# Defocus contrast of a dipole with finite pole width

## Problem

A grating of lines parallel to $y$ is imaged with pitch $p$ at the wafer. The illumination is a dipole, and from each source point two diffraction orders reach the wafer. Each pole is spread uniformly over direction sines within $\pm U$ of the position at which the two orders lie symmetrically about the optical axis.

(a) Find the directions of the two interfering beams.
(b) Find the image of one source point at defocus $z$ in the paraxial approximation.
(c) Show that defocus multiplies the contrast of each pole by $|\sin X/X|$ with $X=2\pi Uz/p$.
(d) Show that the sum of both poles carries the same factor.
(e) Find the first contrast null, and a defocus range that guarantees a contrast loss of at most $\varepsilon$.
(f) Evaluate the results for a pitch of 32 nm, a numerical aperture of 0.33 and poles of half-width 0.1 times the numerical aperture.

## Premises and conventions

- All lengths and direction sines refer to the wafer side, in vacuum. A source point is labelled by the direction sines $(s,v)$ along $x$ and $y$ that its undiffracted beam has at the wafer.
- The wavelength is $\lambda$, and $k=2\pi/\lambda$. The defocus $z$ is measured from best focus along the direction of propagation.
- The field is scalar and the projection optics are free of aberrations.
- Different source points are mutually incoherent, so their intensities add.
- Each pole is a uniformly bright rectangle of half-width $U$ along $x$ and half-height $V$ along $y$.
- The complex amplitudes of the two orders are nonzero and constant over a pole. They may differ between the poles.

## Solution

### (a) Directions of the beams

The grating changes the direction sine along $x$ by multiples of $\lambda/p$ and leaves $v$ unchanged. Order $m$ therefore travels at $s+m\lambda/p$. Define

$$a=\frac{\lambda}{2p}.$$

For the right-hand pole write $s=a+u$ with $|u|\le U$. Orders $0$ and $-1$ then travel at

$$s_+=u+a,\qquad s_-=u-a .$$

For the left-hand pole write $s=-a+u$. Orders $0$ and $+1$ then travel at $u-a$ and $u+a$, which is the same pair of directions. At $u=0$ the pair is symmetric about the axis, so $u$ measures the departure from the symmetric position.

All other orders travel at $u+(2m+1)a$ with an odd factor $2m+1$ of magnitude at least 3. Two-beam imaging over the whole pole is therefore ensured by

$$(a+U)^2+V^2\le \mathrm{NA}^2,\qquad 3a-U>\mathrm{NA}. \tag{1}$$

The first condition admits both beams for every source point, and the second blocks all other orders.

### (b) Image of one source point

Let $B_+$ and $B_-$ be the amplitudes of the beams at $s_+$ and $s_-$, and let $\varphi=\arg B_+-\arg B_-$. Propagation over $z$ multiplies each beam by $e^{ikz\gamma_\pm}$, where $\gamma_\pm$ is its direction cosine along the axis. The paraxial expansion of this cosine is

$$\gamma_\pm=\sqrt{1-s_\pm^2-v^2}\approx 1-\tfrac12\left(s_\pm^2+v^2\right).$$

In the difference, the constant and the term in $v^2$ cancel:

$$\gamma_+-\gamma_-=-\tfrac12\left[(u+a)^2-(u-a)^2\right]=-2au. \tag{2}$$

The field is

$$E=e^{ik(ux+vy)}\left[B_+e^{ikax+ikz\gamma_+}+B_-e^{-ikax+ikz\gamma_-}\right].$$

The prefactor has modulus 1. Squaring the modulus gives

$$|E|^2=|B_+|^2+|B_-|^2+2|B_+B_-|\cos\left[2kax+kz(\gamma_+-\gamma_-)+\varphi\right].$$

From $2ka=2\pi/p$ and equation (2), the two phases are $2kax=2\pi x/p$ and $kz(\gamma_+-\gamma_-)=-2\pi uz/p$. Hence

$$|E|^2=|B_+|^2+|B_-|^2+2|B_+B_-|\cos\left[\frac{2\pi}{p}(x-uz)+\varphi\right]. \tag{3}$$

Defocus leaves the contrast of a single source point unchanged and displaces its fringes by $uz$. The wavelength has cancelled from this displacement.

### (c) Average over one pole

Equation (3) does not depend on $v$, so the average over the height of the pole changes nothing. The average over its width remains. With $\theta=2\pi x/p+\varphi$,

$$\frac1{2U}\int_{-U}^{U}\cos\left(\theta-\frac{2\pi uz}{p}\right)du
=\frac{\cos\theta}{2U}\int_{-U}^{U}\cos\frac{2\pi uz}{p}\,du
+\frac{\sin\theta}{2U}\int_{-U}^{U}\sin\frac{2\pi uz}{p}\,du .$$

The last integral vanishes because its integrand is odd in $u$. The first one gives

$$\frac1{2U}\int_{-U}^{U}\cos\frac{2\pi uz}{p}\,du=\frac{\sin X}{X}\equiv S,\qquad X=\frac{2\pi Uz}{p},$$

with $S=1$ at $X=0$. The image of the pole is

$$I(x)=|B_+|^2+|B_-|^2+2|B_+B_-|\,S\cos\theta. \tag{4}$$

Define the contrast as $C=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$. Since $\cos\theta$ runs from $-1$ to $1$ over one pitch,

$$C(z)=C(0)\left|\frac{\sin X}{X}\right|,\qquad C(0)=\frac{2|B_+B_-|}{|B_+|^2+|B_-|^2}. \tag{5}$$

This is the required result. Where $S<0$, the factor $-1$ in front of $\cos\theta$ displaces the fringes by half a pitch from their position in focus.

### (d) Sum of both poles

Number the poles $j=1,2$, and write the image of each from equation (4), including its source power, as $D_j+M_jS\cos(2\pi x/p+\varphi_j)$. Both poles have the same $U$ and hence the same $S$. Their sum is

$$I(x)=D_1+D_2+S\,\mathrm{Re}\left[\left(M_1e^{i\varphi_1}+M_2e^{i\varphi_2}\right)e^{2\pi ix/p}\right].$$

Its contrast is

$$C(z)=|S|\,\frac{\left|M_1e^{i\varphi_1}+M_2e^{i\varphi_2}\right|}{D_1+D_2}.$$

The fraction does not depend on $z$ and equals the contrast in focus. The dipole as a whole therefore carries the same factor $|S|$, even if the two pole images are displaced from each other.

### (e) First null and guaranteed range

The first zero of $\sin X/X$ lies at $|X|=\pi$, which gives

$$|z_0|=\frac{p}{2U}. \tag{6}$$

At this defocus the fringe displacements $uz$ fill the interval from $-p/2$ to $p/2$ uniformly. They cover one whole pitch, and the modulation averages to zero.

For the guaranteed range, start from $\sin t\le t$ for $t\ge0$. Integration from $0$ to $X$ gives $1-\cos X\le X^2/2$, and a second integration gives $X-\sin X\le X^3/6$. Division by $X>0$ yields

$$1-\frac{\sin X}{X}\le\frac{X^2}{6}.$$

Both sides are even in $X$, so the bound holds for either sign of defocus. Since $|S|\ge S$, the relative contrast loss obeys $1-|S|\le X^2/6$. It is at most $\varepsilon$ if $X^2\le6\varepsilon$, that is, if

$$|z|\le z_\varepsilon=\frac{p\sqrt{6\varepsilon}}{2\pi U}. \tag{7}$$

### (f) Numerical illustration

Take a wavelength of 13.5 nm, a defocus of 100 nm and a permitted relative contrast loss $\varepsilon$ = 0.1. The poles are assumed to be square, so $V=U$.

**Pole geometry.** The half-width in direction sines is $U$ = 0.1 × 0.33 = 0.0330. The symmetric position is $a$ = 0.211.

**Two-beam conditions.** The outermost point of a beam in the pupil lies at the radius $\sqrt{(a+U)^2+V^2}$ = 0.246, which is inside the aperture of 0.33. The nearest other order reaches inward to $3a-U$ = 0.600, which is outside it. Both conditions (1) are met.

**Contrast factor.** The largest fringe displacement is $Uz$ = 3.30 nm. The argument is $X$ = 0.648, and equation (5) gives

$|\sin X/X|$ = **0.931**.

**Null and guaranteed range.** Equation (6) puts the first null at 485 nm of defocus. Equation (7) gives $z_\varepsilon$ = 120 nm, so the chosen defocus lies within the guaranteed range.

Defocus $z$ is varied in the plot of the paraxial contrast factor and its lower bound $1-X^2/6$, cut off at zero, for a pitch of 32 nm and $U$ = 0.0330. The bound reaches the permitted level $1-\varepsilon$ at $z_\varepsilon$, where the contrast factor itself is still slightly higher. Beyond the first null the contrast returns only weakly, with the fringes displaced by half a pitch.

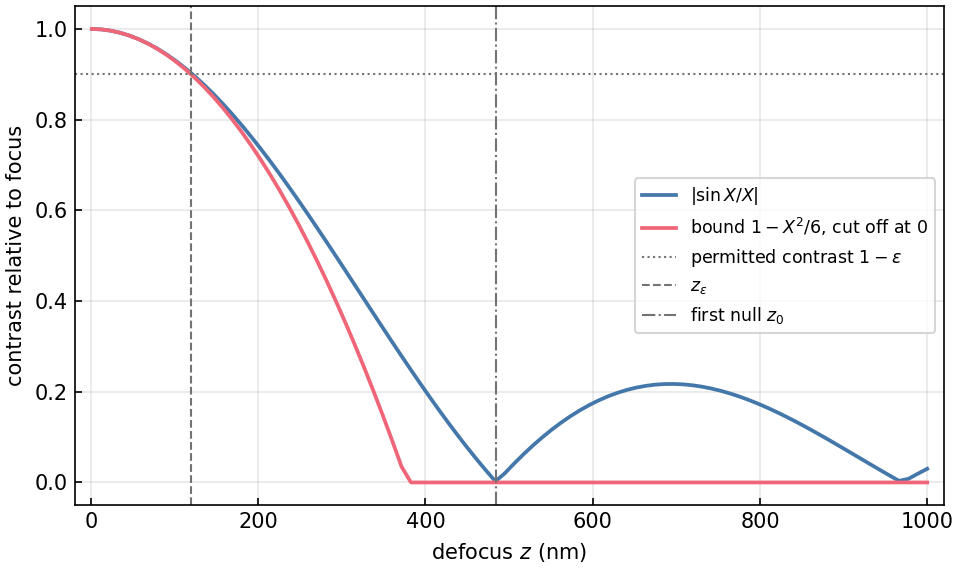

**Check of the paraxial step.** With the square roots kept in $\gamma_\pm$, the difference $\gamma_+-\gamma_-$ is still odd in $u$, so the sine part again averages to zero. The contrast factor is then the magnitude of

$$\frac1{4UV}\int_{-V}^{V}\int_{-U}^{U}\cos\left[kz(\gamma_+-\gamma_-)\right]du\,dv .$$

For the values above this is 0.928, which is lower than the paraxial factor by 0.34 %.